\paragraph{The question.}
Model the $\pi$ perimeter of 1,6-methano[10]annulene by $N_e=10$ independent electrons (charge $-e$, mass $m$) on a circle of assumed radius $a=2.2$~\AA, and a bridge proton by an axial point at assumed height $z=2.0$~\AA. All results are the model's. How does the ring-current shielding respond if (a) $z$ or (b) $a$ grows by 10\%, (c) the proton moves $\rho=0.9$~\AA{} off axis, (d) $N_e$ becomes 14, (e) the field doubles, or (f) the proton moves into the ring plane, $R=3.3$~\AA{} from the centre?

\paragraph{Why the current ignores the radius.}
In a field $B$ along the ring normal, omitting the spin Zeeman energy, the levels are $E_k=(\hbar k/a+eBa/2)^2/2m$ with integer $k$. Doubly filling $k=-n,\dots,n$ gives $N_e=4n+2$, the ground state for $|B|<\hbar/(ea^2)$. Terms linear in $k$ cancel, so the energy $E$ rises by $N_ee^2a^2B^2/8m$. The moment and current are
\begin{equation}
\mu=-\frac{dE}{dB}=-\frac{N_ee^2a^2B}{4m},\qquad
I=\frac{\mu}{\pi a^2}=-\frac{N_ee^2B}{4\pi m}.
\end{equation}
The minus signs mean that the moment opposes $B$.

\paragraph{Where the third comes from.}
Define $\sigma$ as minus the induced field along the applied field, divided by the applied field and averaged over orientations; $\sigma>0$ means shielding. Driving the current and projecting its field each bring a direction cosine, whose square averages to $1/3$; the cross term averages to zero. With $r_e=\mu_0e^2/4\pi m$, the Biot--Savart law gives
\begin{equation}\label{eq:loop}
\sigma=\frac{N_er_e}{12\pi}\int_0^{2\pi}
\frac{a(a-\rho\cos\phi)\,d\phi}{(a^2+\rho^2+z^2-2a\rho\cos\phi)^{3/2}}.
\end{equation}
On the axis,
\begin{equation}\label{eq:axis}
\sigma_0=\frac{N_er_e}{6}\,\frac{a^2}{(a^2+z^2)^{3/2}}=8.65\ \text{ppm}.
\end{equation}

\paragraph{What the point dipole assumes.}
At distance $R\gg a$ and polar angle $\theta$, the leading term of Eq.~\eqref{eq:loop} is Pople's form,
\begin{equation}\label{eq:dip}
\sigma_{\rm dip}=\frac{N_er_ea^2}{12R^3}\,(3\cos^2\theta-1).
\end{equation}
At the bridge $z<a$, and it overestimates $\sigma_0$ by the factor $(1+a^2/z^2)^{3/2}=3.29$.

The loop's shielding levels off near the ring, while the dipole's keeps rising as $z^{-3}$; the two approach each other only for $z\gg a$. The figure shows both on the axis against the height $z$, on logarithmic scales, for $N_e=10$ and $a=2.2$~\AA. At the bridge proton, $z=2.0$~\AA, the dipole line is both too high and too steep.

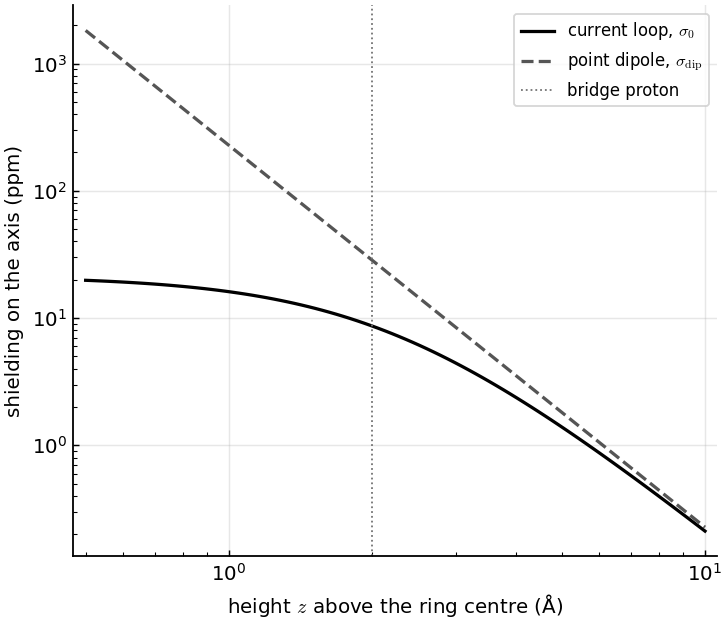

\paragraph{Predicting (a) and (b).}
Raising the proton weakens the induced field. Widening the ring increases the moment but moves the current away. Equation~\eqref{eq:axis} weighs these effects:
\begin{equation}
\frac{\partial\ln\sigma_0}{\partial\ln z}=-\frac{3z^2}{a^2+z^2},\qquad
\frac{\partial\ln\sigma_0}{\partial\ln a}=\frac{2z^2-a^2}{a^2+z^2}.
\end{equation}
Here $z>a/\sqrt2$, so the moment wins and shielding grows. Each slope times the fractional step estimates the change.

\paragraph{Predicting (c).}
Away from the current, $\sigma$ obeys Laplace's equation. Axial symmetry then gives $\sigma=\sigma_0-\tfrac14\rho^2\,\partial_z^2\sigma_0+O(\rho^4)$, so
\begin{equation}
\frac{\Delta\sigma}{\sigma_0}\simeq-\frac{3\rho^2(4z^2-a^2)}{4(a^2+z^2)^2}.
\end{equation}
Since $z>a/2$, shielding falls.

\paragraph{Calculating (a) to (c).}
Each entry is a percentage change from that formula's own starting value.
\begin{center}
\begin{tabular}{lccc}
Change & Estimate & Loop, Eq.~\eqref{eq:loop} & Dipole, Eq.~\eqref{eq:dip}\\ \hline
(a) higher & $-13.6$ & $-12.7$ & $-24.9$\\
(b) wider & $+3.6$ & $+2.8$ & $+21.0$\\
(c) off axis & $-8.7$ & $-9.2$ & $-43.3$
\end{tabular}
\end{center}
The predicted signs hold; the dipole exaggerates all three responses.

\paragraph{Why (d) and (e) need no integral.}
The current is proportional to $N_eB$. At fixed radius the larger closed shell shields 40\% more, giving 12.1 ppm. Doubling $B$ within the stated range doubles the induced field and leaves $\sigma$ unchanged.

\paragraph{Why (f) reverses the sign.}
The induced flux returns outside the ring, reinforcing the applied field. For $z=0$ and $R>a$, Eq.~\eqref{eq:loop} expands as
\begin{equation}
\sigma=-\frac{N_er_ea^2}{12R^3}\left(1+\frac{9a^2}{8R^2}+\cdots\right).
\end{equation}
The dipole term gives $-3.16$ ppm and the full integral $-6.08$ ppm: here the dipole underestimates the magnitude. For six electrons the dipole deshielding is $\mu_0e^2a^2/(8\pi mR^3)$, or 1.8 ppm with assumed benzene-like values $a=1.4$~\AA{} and $R=2.5$~\AA.